POSITION OF THE COMPENSATION JUNCTION IN A CO-DOPED SILICON INGOT

QUESTION

A silicon melt holds boron at the initial concentration Na and antimony at the initial concentration Nd. It freezes from one end into an ingot of uniform cross-section and length L. The frozen fraction is g, with g = 0 at the seed end.

(a) Set up the smallest model of the two dopant inventories that gives a change of conductivity type, and solve it.
(b) Find the position g* of the change and the condition for its existence.
(c) Compare the model with the general normal-freezing statement.
(d) Evaluate the junction for Na = 10¹⁵ cm⁻³, Nd = 2 × 10¹⁶ cm⁻³ and L = 1000 mm, with the assumed segregation coefficients ka = 0.8 for the acceptor and kd = 0.02 for the donor.
(e) Find the shift of the junction when the donor charge is too large by the fraction δ = 0.05, and the donor concentration that would put the junction at g = 0.9.

The two segregation coefficients are parameters of a model ingot, so the numerical results belong to that model.

PREMISES AND CONVENTIONS

1. The melt is uniform at every moment. Dopants do not diffuse in the solid, and none enter or leave through the melt surface or the crucible.
2. Solid and melt have equal density, so g is a fraction of both volume and mass. Uniform cross-section then gives the axial position z = gL.
3. The segregation coefficient k is the dopant concentration in the solid being formed divided by that in the melt. Both coefficients are positive and constant, and ka ≠ kd.
4. Boron counts as a singly ionised acceptor and antimony as a singly ionised donor. Ionisation is complete, no other charged centres are present, and the solid is locally neutral.
5. The type is p where the hole concentration p exceeds the electron concentration n, and n where the reverse holds.

Write ca and cd for the acceptor and donor concentrations in the solid. Neutrality gives

p − n = ca − cd.

The type therefore changes where ca − cd changes sign.

SOLUTION

(a) The two-mode model

Let f = 1 − g be the remaining melt fraction. Let A and D be the numbers of acceptor and donor atoms still in the melt, each divided by the initial melt volume. At the start f = 1, A = Na and D = Nd.

The acceptor concentration in the melt is A/f. When a further fraction dg freezes, the solid takes up ka(A/f)dg, so

dA = −ka(A/f) dg.

The donor obeys the same equation with kd and D. Now introduce the freezing variable

s = −ln f = −ln(1 − g), with ds = dg/f.

It runs from 0 at the seed end towards infinity as the last melt disappears. In this variable the balances are linear, with constant coefficients:

dA/ds = −ka A
dD/ds = −kd D.

This is a system of two uncoupled decaying modes. Its matrix is diagonal, with the entries −ka and −kd, and its solution is

A = Na exp(−ka s)
D = Nd exp(−kd s).

The solid formed at s has the concentrations ca = ka A/f and cd = kd D/f. With 1/f = exp(s), the net doping is

ca − cd = exp(s) [ka Na exp(−ka s) − kd Nd exp(−kd s)].

Why two modes are the minimum: a single dopant gives a solid concentration k N exp[(1 − k)s], which is positive for every s, so the net doping keeps one sign. Two dopants with equal coefficients k give k(Na − Nd) exp[(1 − k)s], which also keeps one sign, or vanishes everywhere if Na = Nd. A change of type thus needs two modes with different decay rates.

(b) The junction

The factor exp(s) is positive, so the sign of the net doping is that of the bracket. The logarithm of the ratio of its two terms is

ln(ca/cd) = ln[ka Na/(kd Nd)] − (ka − kd)s.

This is a straight line in s with a slope different from zero. It crosses zero once, at

s* = ln[ka Na/(kd Nd)] / (ka − kd).

The crossing lies in the ingot if s* > 0. Two cases meet this condition:

• ka > kd and ka Na > kd Nd: the seed end is p-type and the tail is n-type.
• ka < kd and ka Na < kd Nd: the seed end is n-type and the tail is p-type.

If s* < 0, the whole ingot has one type. If s* = 0, the compensated point is the seed face itself, and no change of type occurs inside the ingot.

Returning to the frozen fraction with g = 1 − exp(−s) gives

g* = 1 − [kd Nd/(ka Na)]^[1/(ka − kd)].

The map from s to g takes s > 0 onto 0 < g < 1. The condition s* > 0 is therefore the same as the condition 0 < g* < 1.

(c) Comparison with the general statement

The normal-freezing law (Scheil's law), under premises 1 to 3, gives for a dopant of initial melt concentration N

c(g) = k N (1 − g)^(k − 1).

The two-mode solution gives k N exp(−ks)/f. Since exp(−s) = 1 − g = f, this equals k N f^(k − 1), which is the same function at every g < 1. Equating the two general profiles,

ka Na (1 − g)^(ka − 1) = kd Nd (1 − g)^(kd − 1),

and dividing by ka Na (1 − g)^(kd − 1) gives

(1 − g)^(ka − kd) = kd Nd/(ka Na).

The root is the g* found in (b). The model thus reproduces the general statement without approximation, for all positive Na and Nd and all positive ka ≠ kd.

The junction condition can also be read from the melt. At g* the two solid concentrations are equal, so ka A = kd D and

D/A = ka/kd.

The solid is compensated while the melt is not. Equating the melt concentrations instead of the solid ones would drop the factor kd/ka from the bracket and give a wrong position.

(d) Numbers

The ratio that controls the junction is

kd Nd/(ka Na) = 0.500.

It is below 1 and ka > kd, so the first case of (b) applies. The results are

s* = 0.889
remaining melt fraction f* = 1 − g* = 0.411
g* = 0.589
z* = g*L = 589 mm from the seed end.

At the junction each dopant has the solid concentration

c* = ka Na f*^(ka − 1) = 9.56 × 10¹⁴ cm⁻³.

The profile at three positions, in cm⁻³:

Seed end, g = 0:
ca = 8.00 × 10¹⁴; cd = 4.00 × 10¹⁴; p-type.

Junction, g = g*:
ca = cd = 9.56 × 10¹⁴; compensated.

Tail, g = 0.9:
ca = 1.27 × 10¹⁵; cd = 3.82 × 10¹⁵; n-type.

The dopant concentration in the solid is plotted on a logarithmic scale against the frozen fraction g, with Na = 10¹⁵ cm⁻³, Nd = 2 × 10¹⁶ cm⁻³, ka = 0.8 and kd = 0.02 held fixed. Both curves rise towards the tail, the donor curve more steeply, and they cross once, at g* = 0.589. Acceptors are in excess before the crossing and donors after it.

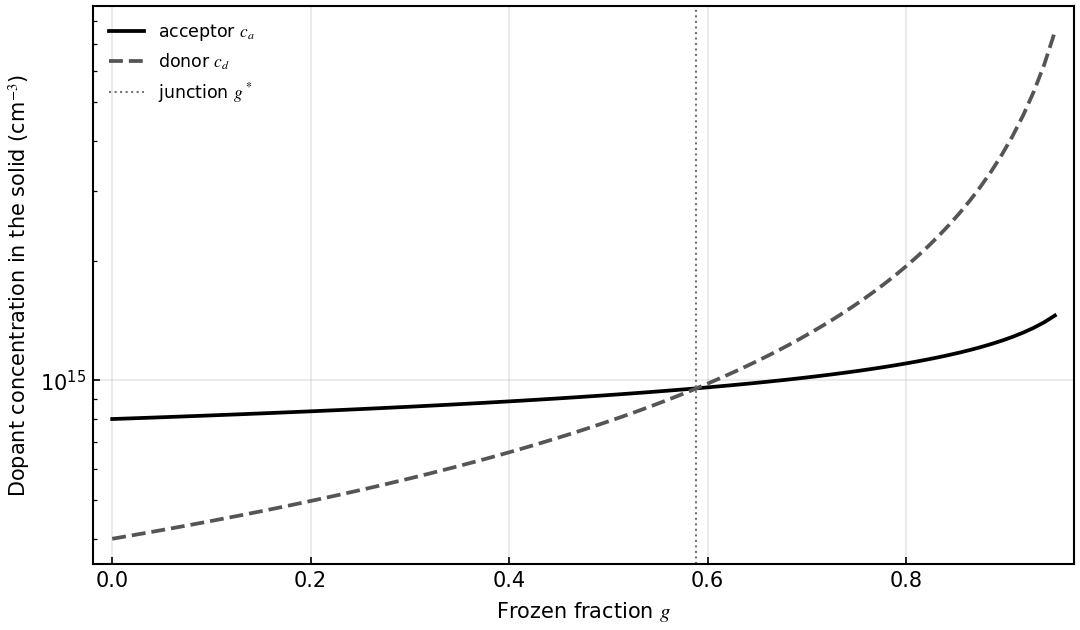

Inventory check. The fraction of a dopant frozen in up to g is 1 − (1 − g)^k. Up to the junction the solid has taken up the fraction 0.509 of all acceptors and 0.0176 of all donors. The remaining melt holds 40 donors for each acceptor, which equals ka/kd as required in (c).

Steepness of the junction. Differentiating c = k N (1 − g)^(k − 1) gives

dc/dg = (1 − k)c/(1 − g).

At g* both dopants have c = c*, so

d(ca − cd)/dg = −(ka − kd)c*/f*.

The negative sign for ka > kd confirms the change from p to n along the growth direction. Division by L gives the axial gradient of the net acceptor concentration:

d(ca − cd)/dz = −1.81 × 10¹³ cm⁻⁴.

Test of the melt condition. Equating the melt concentrations would give f = (Nd/Na)^[1/(ka − kd)] = 46.6. This exceeds 1, so that calculation would find no junction in the ingot, although the profile above contains one.

(e) Donor error and donor design

Replacing Nd by (1 + δ)Nd multiplies the bracket in g* by 1 + δ. The remaining melt fraction at the junction becomes f*(1 + δ)^[1/(ka − kd)], and the shift is

Δg = −f* {(1 + δ)^[1/(ka − kd)] − 1}.

For δ = 0.05 this gives Δg = −0.0265, or an axial shift of −26.5 mm. The negative sign means a shift towards the seed end: more donor shortens the p-type part.

For small δ the first-order form is

Δg ≈ −f* δ/(ka − kd).

The factor 1/(ka − kd) shows that, at fixed f* and δ, the shift grows as the two coefficients approach each other.

For a prescribed junction position g, solving the junction condition for the donor concentration gives

Nd = Na (ka/kd)(1 − g)^(ka − kd).

With g = 0.9 and Na unchanged, the required initial donor concentration is 6.64 × 10¹⁵ cm⁻³. It is lower than the value in (d), in agreement with the sign of the shift: less donor moves the junction towards the tail.

FINAL ANSWER

g* = 1 − [kd Nd/(ka Na)]^[1/(ka − kd)], provided 0 < g* < 1.

For the model ingot g* = 0.589, at 589 mm from the seed end, with p-type silicon before the junction and n-type silicon after it.